# Mean voltage and second harmonic of a homogeneous rf sheath

## Problem

A CF₄ etcher has two parallel plane electrodes, a and b, each of diameter 300 mm, a distance $l$ = 30 mm apart. Electrode b is grounded. Electrode a is driven at the frequency $f$ = 13.56 MHz with the voltage

$$V(t)=V_{\mathrm{rf}}\sin\omega t,\qquad \omega=2\pi f,$$

of amplitude $V_{\mathrm{rf}}$ = 200 V. The discharge is represented by a model plasma of electrons and CF₃⁺ ions, with no negative ions. The ion mass is $M$ = 69 amu. Two parameters of the model are assumed: the ion density, $n$ = 1.0 × 10¹⁶ m⁻³, and the kinetic energy $K_0$ = 2 eV with which an ion sets out from the plasma toward an electrode. The results below belong to this model, which is defined by five premises.

1. **Symmetric plane geometry.** The field is electrostatic, normal to the electrodes and uniform along them. The two electrodes have the same area $A$ and carry the same current.
2. **Homogeneous ions.** The ions form a fixed background of density $n$ across the whole gap, sheaths included. This background carries no current.
3. **Sharp electron edges.** Next to each electrode lies a sheath that is empty of electrons, of width $s_a(t)$ or $s_b(t)$. Between the sheaths lies the plasma, with electron density $n$. It is treated as an ideal conductor, so the field in it is zero.
4. **Touching edges.** Each electron edge just reaches its electrode once per period, so the smallest width of each sheath is zero.
5. **Test ion.** In part (d), a single CF₃⁺ ion moves normal to the electrode, without collisions, in the field averaged over one period. It does not alter that field. It starts with energy $K_0$ at the greatest distance from the electrode that the electron edge reaches.

Find:

- **(a)** the two sheath widths as functions of time, and the rf current;
- **(b)** the mean voltage across one sheath and the amplitudes of its harmonics;
- **(c)** these voltages as fractions of $V_{\mathrm{rf}}$, and what becomes of the second harmonic when the two sheaths are combined;
- **(d)** the energy and speed with which the test ion reaches the electrode, and the time it takes.

## Conventions

Electrode a is at $x=0$ and electrode b at $x=l$. The field $E$ and the current density $J$ count as positive in the $+x$ direction. The potentials of the electrodes and of the plasma are $\phi_a$, $\phi_b$ and $\phi_p$. Each sheath voltage is measured from the electrode up to the plasma:

$$V_a=\phi_p-\phi_a,\qquad V_b=\phi_p-\phi_b.$$

The applied voltage is therefore

$$V=\phi_a-\phi_b=V_b-V_a. \tag{1}$$

Amplitudes are zero-to-peak values, and a bar denotes the average over one period. The fundamental is the component at $\omega$ and the second harmonic is the component at $2\omega$. Units are SI, with the elementary charge $e$ = 1.602 × 10⁻¹⁹ C and $\varepsilon_0$ = 8.854 × 10⁻¹² C V⁻¹ m⁻¹.

The data give the angular frequency $\omega$ = 8.520 × 10⁷ s⁻¹, the electrode area $A$ = 0.07069 m², and the charge density in a sheath, $en$ = 0.001602 C m⁻³.

## Solution

### Step 1. The voltage across a sheath of given width

> **Stop and predict.** A sheath holds a uniform positive charge density. If its width doubles, by what factor does its voltage grow?

Inside sheath a, Gauss's law reads $\partial E/\partial x=en/\varepsilon_0$. The electron edge carries no surface charge, so the field is continuous there and equals the plasma value, zero. Integration from the edge gives

$$E(x,t)=\frac{en}{\varepsilon_0}\,(x-s_a),\qquad 0\le x\le s_a. \tag{2}$$

This field is negative, so it pushes positive ions toward electrode a. Since $E=-\partial\phi/\partial x$, the sheath voltage is

$$V_a=-\int_0^{s_a}E\,dx=\frac{en\,s_a^2}{2\varepsilon_0}. \tag{3}$$

In sheath b the field vanishes at $x=l-s_b$ and rises toward the electrode:

$$E(x,t)=\frac{en}{\varepsilon_0}\,(x-l+s_b),\qquad V_b=\int_{l-s_b}^{l}E\,dx=\frac{en\,s_b^2}{2\varepsilon_0}. \tag{4}$$

Doubling the width multiplies the voltage by four. The voltage is the area of a triangular field profile, and both the base and the height of the triangle double.

### Step 2. How the two sheaths are linked

> **Stop and predict.** No charged particle moves through either sheath in premises 2 and 3. What carries the current there, and what must sheath b do while sheath a shrinks?

Let $J_c$ be the conduction current density and $\rho$ the charge density. Charge conservation, $\partial\rho/\partial t+\partial J_c/\partial x=0$, combines with Gauss's law, $\rho=\varepsilon_0\,\partial E/\partial x$, to give

$$\frac{\partial}{\partial x}\left(J_c+\varepsilon_0\frac{\partial E}{\partial t}\right)=0.$$

The total current density $J$, the sum in the bracket, thus has the same value at every $x$. In the plasma it is conduction current of electrons. In the sheaths it is displacement current, which follows from (2) and (4):

$$J=-en\,\frac{ds_a}{dt}=+en\,\frac{ds_b}{dt}. \tag{5}$$

Sheath b grows as fast as sheath a shrinks, and the sum of the widths is constant. We define $s_0$ as half of that sum:

$$s_a+s_b=2s_0. \tag{6}$$

The electrons therefore move as a slab of fixed thickness $l-2s_0$ that slides back and forth over the ions.

### Step 3. The motion of the edges

> **Stop and predict.** Each sheath voltage is quadratic in its width. Does a sinusoidal applied voltage move the edges sinusoidally, or is their motion distorted?

Insert (3) and (4) into (1), factor the difference of squares, and use (6):

$$V=\frac{en}{2\varepsilon_0}(s_b+s_a)(s_b-s_a)=\frac{en\,s_0}{\varepsilon_0}\,(s_b-s_a). \tag{7}$$

The applied voltage is linear in the difference of the widths, so the motion is sinusoidal. Solving (6) and (7) with $V=V_{\mathrm{rf}}\sin\omega t$ gives

$$s_a=s_0-d\sin\omega t,\qquad s_b=s_0+d\sin\omega t,\qquad d=\frac{\varepsilon_0V_{\mathrm{rf}}}{2en\,s_0}.$$

The mean width of each sheath is $s_0$, and the smallest width is $s_0-d$. Premise 4 sets the smallest width to zero, so $d=s_0$. Hence

$$s_a=s_0(1-\sin\omega t),\qquad s_b=s_0(1+\sin\omega t), \tag{8}$$

$$V_{\mathrm{rf}}=\frac{2en\,s_0^2}{\varepsilon_0},\qquad s_0=\sqrt{\frac{\varepsilon_0V_{\mathrm{rf}}}{2en}}. \tag{9}$$

Sheath a collapses at $\omega t=\pi/2$, when its electrode is most positive and has drawn the electron slab up to itself.

With the data,

$s_0^2$ = (8.854 × 10⁻¹² C V⁻¹ m⁻¹)(200 V) / (2 × 0.001602 C m⁻³) = 5.526 × 10⁻⁷ m².

Coulombs and volts cancel, and m⁻¹ divided by m⁻³ leaves m². The mean width is $s_0$ = **0.743 mm**, and each sheath swings between zero and $2s_0$ = 1.49 mm. The electron slab is 28.5 mm thick. Because $l>4s_0$, the regions swept by the two edges do not overlap.

### Step 4. The current

> **Stop and predict.** Is the current largest when sheath a is widest, when it has collapsed, or when it passes through its mean width?

By (5) the current follows the speed of the edge, which is greatest at the mean width. Differentiating (8) gives

$$J=J_1\cos\omega t,\qquad J_1=en\,\omega s_0. \tag{10}$$

The current leads the applied voltage by a quarter of a period. Its density has the amplitude

$J_1$ = (0.001602 C m⁻³)(8.520 × 10⁷ s⁻¹)(7.434 × 10⁻⁴ m) = 101.5 A m⁻².

The current amplitude is $I_1=J_1A$ = **7.17 A**, which completes part (a).

### Step 5. The mean voltage of one sheath

> **Stop and predict.** Is the mean voltage smaller than, equal to, or larger than the voltage of a sheath at rest with the mean width $s_0$?

Call the voltage at the mean width $U$. Equations (3) and (8) give

$$V_a(t)=U\,(1-\sin\omega t)^2,\qquad U=\frac{en\,s_0^2}{2\varepsilon_0}. \tag{11}$$

Expand the square as $1-2\sin\omega t+\sin^2\omega t$. Over one period the sine averages to zero and its square averages to $1/2$, so the bracket squared averages to $3/2$:

$$\boxed{\;\bar V_a=\frac32\,U=\frac{3en\,s_0^2}{4\varepsilon_0}\;} \tag{12}$$

The mean voltage is larger than $U$. Widening the sheath from $s_0$ to $2s_0$ adds $3U$, whereas narrowing it from $s_0$ to zero removes $U$. In terms of averages, $\overline{s_a^2}$ is the squared mean width $s_0^2$ plus the variance $s_0^2/2$ of the motion.

With the data,

$\bar V_a$ = 3 (0.001602 C m⁻³)(5.526 × 10⁻⁷ m²) / (4 × 8.854 × 10⁻¹² C V⁻¹ m⁻¹) = **75 V**.

The numerator has the unit C m⁻¹ and the denominator C V⁻¹ m⁻¹, which leaves volts. The voltage at the mean width is $U$ = 50 V.

### Step 6. The harmonics of one sheath

> **Stop and predict.** The width contains a constant and one frequency. Which frequencies does its square contain? Is there a third harmonic?

Use $\sin^2\omega t=\tfrac12(1-\cos2\omega t)$ in (11):

$$V_a(t)=U\left(\frac32-2\sin\omega t-\frac12\cos2\omega t\right). \tag{13}$$

This is the complete Fourier series. It ends at $2\omega$, so the third and all higher harmonics are zero. Write it as

$$V_a=\bar V_a-V_1\sin\omega t-V_2\cos2\omega t.$$

The amplitudes of the fundamental and of the second harmonic are then

$$\boxed{\;V_1=2U=\frac{en\,s_0^2}{\varepsilon_0},\qquad V_2=\frac U2=\frac{en\,s_0^2}{4\varepsilon_0},\qquad \frac{V_2}{V_1}=\frac14\;} \tag{14}$$

The fundamental, at 13.56 MHz, has the amplitude $V_1$ = 2 × 50 V = **100 V**. The second harmonic, at 27.12 MHz, has the amplitude $V_2$ = (50 V)/2 = **25 V**. Together with (12), these answer part (b).

To see which premise fixes the ratio, square the width as it stood before premise 4 was used:

$$(s_0-d\sin\omega t)^2=s_0^2+\frac{d^2}{2}-2s_0d\sin\omega t-\frac{d^2}{2}\cos2\omega t.$$

The ratio of the amplitudes is $d/(4s_0)$. A width cannot be negative, so $d\le s_0$. The touching edge thus gives the largest ratio that a sinusoidally moving edge can produce in a homogeneous sheath.

> **Stop and predict.** The amplitude of the fundamental exceeds the mean voltage. Does the sheath voltage turn negative during part of the period?

It does not, because (11) is a square. At $\omega t=\pi/2$ the mean and the fundamental add up to −25 V, and the second harmonic contributes +25 V, which brings the total to zero. The table lists the three terms of (13) and their sum at four phases.

| $\omega t$ | $s_a$ (mm) | Mean (V) | Term at $\omega$ (V) | Term at $2\omega$ (V) | $V_a$ (V) |
|---|---|---|---|---|---|
| $0$ | 0.743 | 75 | 0 | −25 | 50 |
| $\pi/2$ | 0 | 75 | −100 | +25 | 0 |
| $\pi$ | 0.743 | 75 | 0 | −25 | 50 |
| $3\pi/2$ | 1.49 | 75 | +100 | +25 | 200 |

### Step 7. The two sheaths together

> **Stop and predict.** Each sheath has a mean voltage and a second harmonic, but the applied voltage has neither. Where do they go?

Sheath b repeats the motion of sheath a half a period later. That shift reverses the sign of $\sin\omega t$ and leaves the constant and $\cos2\omega t$ unchanged:

$$V_b(t)=U\left(\frac32+2\sin\omega t-\frac12\cos2\omega t\right). \tag{15}$$

In the difference (1), the means cancel, the second harmonics cancel, and the fundamentals add:

$$V=V_b-V_a=4U\sin\omega t.$$

Thus $V_{\mathrm{rf}}=4U$, in agreement with (9). Substituting $U=V_{\mathrm{rf}}/4$ in (12) and (14) answers part (c):

$$\boxed{\;\bar V_a=\bar V_b=\frac38V_{\mathrm{rf}},\qquad V_1=\frac12V_{\mathrm{rf}},\qquad V_2=\frac18V_{\mathrm{rf}}\;} \tag{16}$$

For this discharge, (3/8) × 200 V = 75 V, as found in Step 5. The peak voltage of one sheath is $4U=V_{\mathrm{rf}}$: when one sheath has collapsed, the other holds the whole applied voltage.

Electrode b is grounded, so $V_b$ is the plasma potential itself. The plasma potential therefore has a mean of 75 V and a second harmonic of amplitude 25 V, although the voltage and the current at the electrodes are pure sinusoids.

The voltages $V_a$ and $V_b$ of the two sheaths are plotted over one period for $V_{\mathrm{rf}}$ = 200 V, together with the applied voltage. Each has a flat minimum at zero and a narrower peak at 200 V, and the two peaks lie half a period apart. The mean of 75 V and the term at $2\omega$, also drawn, are the same for both sheaths, so they drop out of the difference $V_b-V_a$ and leave the applied sine.

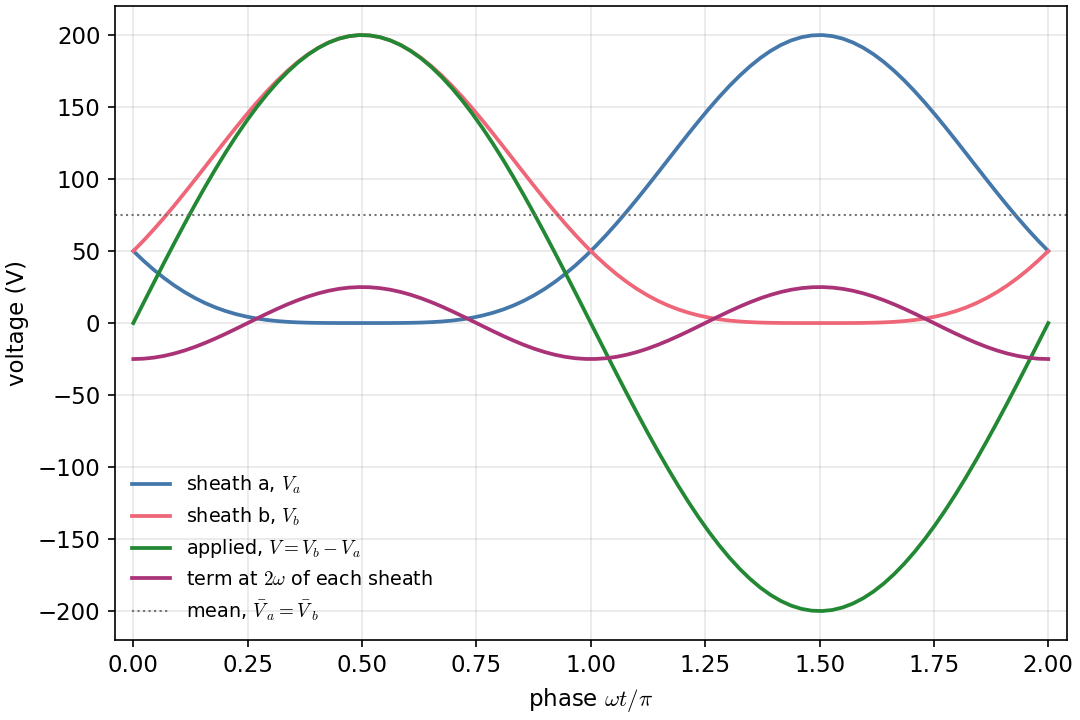

> **Stop and predict.** Can two nonlinear sheaths in series behave as one constant capacitor?

The charge in sheath a is $Q=enAs_a$. With (3), its differential capacitance is $dQ/dV_a=\varepsilon_0A/s_a$, which varies through the period. The reciprocal capacitances of the two sheaths add, and (6) makes their sum constant:

$$\frac1C=\frac{s_a+s_b}{\varepsilon_0A}=\frac{2s_0}{\varepsilon_0A}.$$

The pair acts as a fixed capacitor with $C$ = 421 pF. Its current amplitude is

$\omega CV_{\mathrm{rf}}$ = (8.520 × 10⁷ s⁻¹)(4.210 × 10⁻¹⁰ F)(200 V) = 7.17 A,

which reproduces Step 4.

### Step 8. The CF₃⁺ test ion

> **Stop and predict.** Under premise 5, does the ion gain the energy $eU$, $e\bar V_a$ or $eV_{\mathrm{rf}}$? Does the gain depend on its mass?

The ion needs the averaged field at each point of the region $0\le x\le2s_0$. Such a point lies in the sheath for part of the period and in the field-free plasma for the rest. Introduce the phase $\psi=\omega t+\pi/2$, taken between $-\pi$ and $\pi$, and label the position by an angle $\theta$ between $0$ and $\pi$:

$$s_a=s_0(1+\cos\psi),\qquad x=s_0(1+\cos\theta).$$

The ion starts at $\theta=0$ and reaches the electrode at $\theta=\pi$. The point $x$ is inside the sheath while $s_a>x$, that is, while $|\psi|<\theta$. Averaging (2), with zero field at the other phases, gives

$$\bar E=-\frac{en\,s_0}{2\pi\varepsilon_0}\int_{-\theta}^{\theta}(\cos\psi-\cos\theta)\,d\psi=-\frac{en\,s_0}{\pi\varepsilon_0}\,(\sin\theta-\theta\cos\theta). \tag{17}$$

Let $D(\theta)$ be the fall of the mean potential from the starting point to $x$. With $dx=-s_0\sin\theta\,d\theta$, and with $en\,s_0^2/\varepsilon_0=V_{\mathrm{rf}}/2$ from (9),

$$D(\theta)=-\int_x^{2s_0}\bar E\,dx'=\frac{V_{\mathrm{rf}}}{2\pi}\,g(\theta), \tag{18}$$

where

$$g(\theta)=\int_0^\theta(\sin y-y\cos y)\sin y\,dy=\frac\theta2+\frac\theta4\cos2\theta-\frac38\sin2\theta.$$

At the electrode, $g(\pi)=3\pi/4$ and $D=\tfrac38V_{\mathrm{rf}}$. Averaging the field first and integrating over position afterwards has given the same mean voltage as (16). At the halfway point $x=s_0$, $g(\pi/2)=\pi/8$ and $D=V_{\mathrm{rf}}/16$ = 12.5 V. Five sixths of the fall therefore lie in the half of the region next to the electrode.

The averaged field is static, so energy conservation gives the kinetic energy $K=K_0+eD$. The ion gains $e\bar V_a$, whatever its mass, and arrives with

$K$ = 2 eV + 75 eV = **77 eV** = 1.234 × 10⁻¹⁷ J.

The mass enters through the speed $v=\sqrt{2K/M}$:

$v^2$ = 2 (1.234 × 10⁻¹⁷ J) / (1.146 × 10⁻²⁵ kg) = 2.15 × 10⁸ m² s⁻²,

so $v$ = **14.7 km/s**. The starting speed is $v_0=\sqrt{2K_0/M}$ = 2.37 km/s.

The transit time $\tau$ is the integral of distance divided by the local speed, which is $v_0\sqrt{1+eD/K_0}$. With (18),

$$\tau=\frac{s_0}{v_0}\int_0^\pi\frac{\sin\theta\,d\theta}{\sqrt{1+\beta g(\theta)}},\qquad \beta=\frac{eV_{\mathrm{rf}}}{2\pi K_0}. \tag{19}$$

Here $\beta$ = 15.9, and numerical integration gives 0.944 for the dimensionless integral. Hence

$\tau$ = 0.944 × (7.43 × 10⁻⁴ m) / (2370 m s⁻¹) = **297 ns**,

or 4.0 rf periods. This completes part (d).

## Two variations

> **Stop and predict.** The assumed density is multiplied by four, with all other data unchanged. Which of $s_0$, $I_1$, $\bar V_a$, $V_2$ and $\tau$ change?

By (9), $s_0\propto n^{-1/2}$, so the mean width halves to 0.372 mm. By (10), $I_1\propto ns_0\propto n^{1/2}$, so the current doubles to 14.3 A. The sheath voltages depend on the product $ns_0^2$, which the applied voltage fixes, so $\bar V_a$ stays at 75 V and $V_2$ at 25 V. The integral in (19) is unchanged, so the transit time halves with $s_0$, to 148 ns.

> **Stop and predict.** At the original density, the test ion is to gain 120 eV. What rf amplitude is needed, and how large is the second harmonic of each sheath then?

The mean sheath voltage must be 120 V. By (16), the amplitude is $V_{\mathrm{rf}}=\tfrac83\bar V_a$ = 320 V, and the second harmonic has the amplitude $V_2=\tfrac13\bar V_a$ = 40 V. By (9), the mean sheath width grows to 0.940 mm.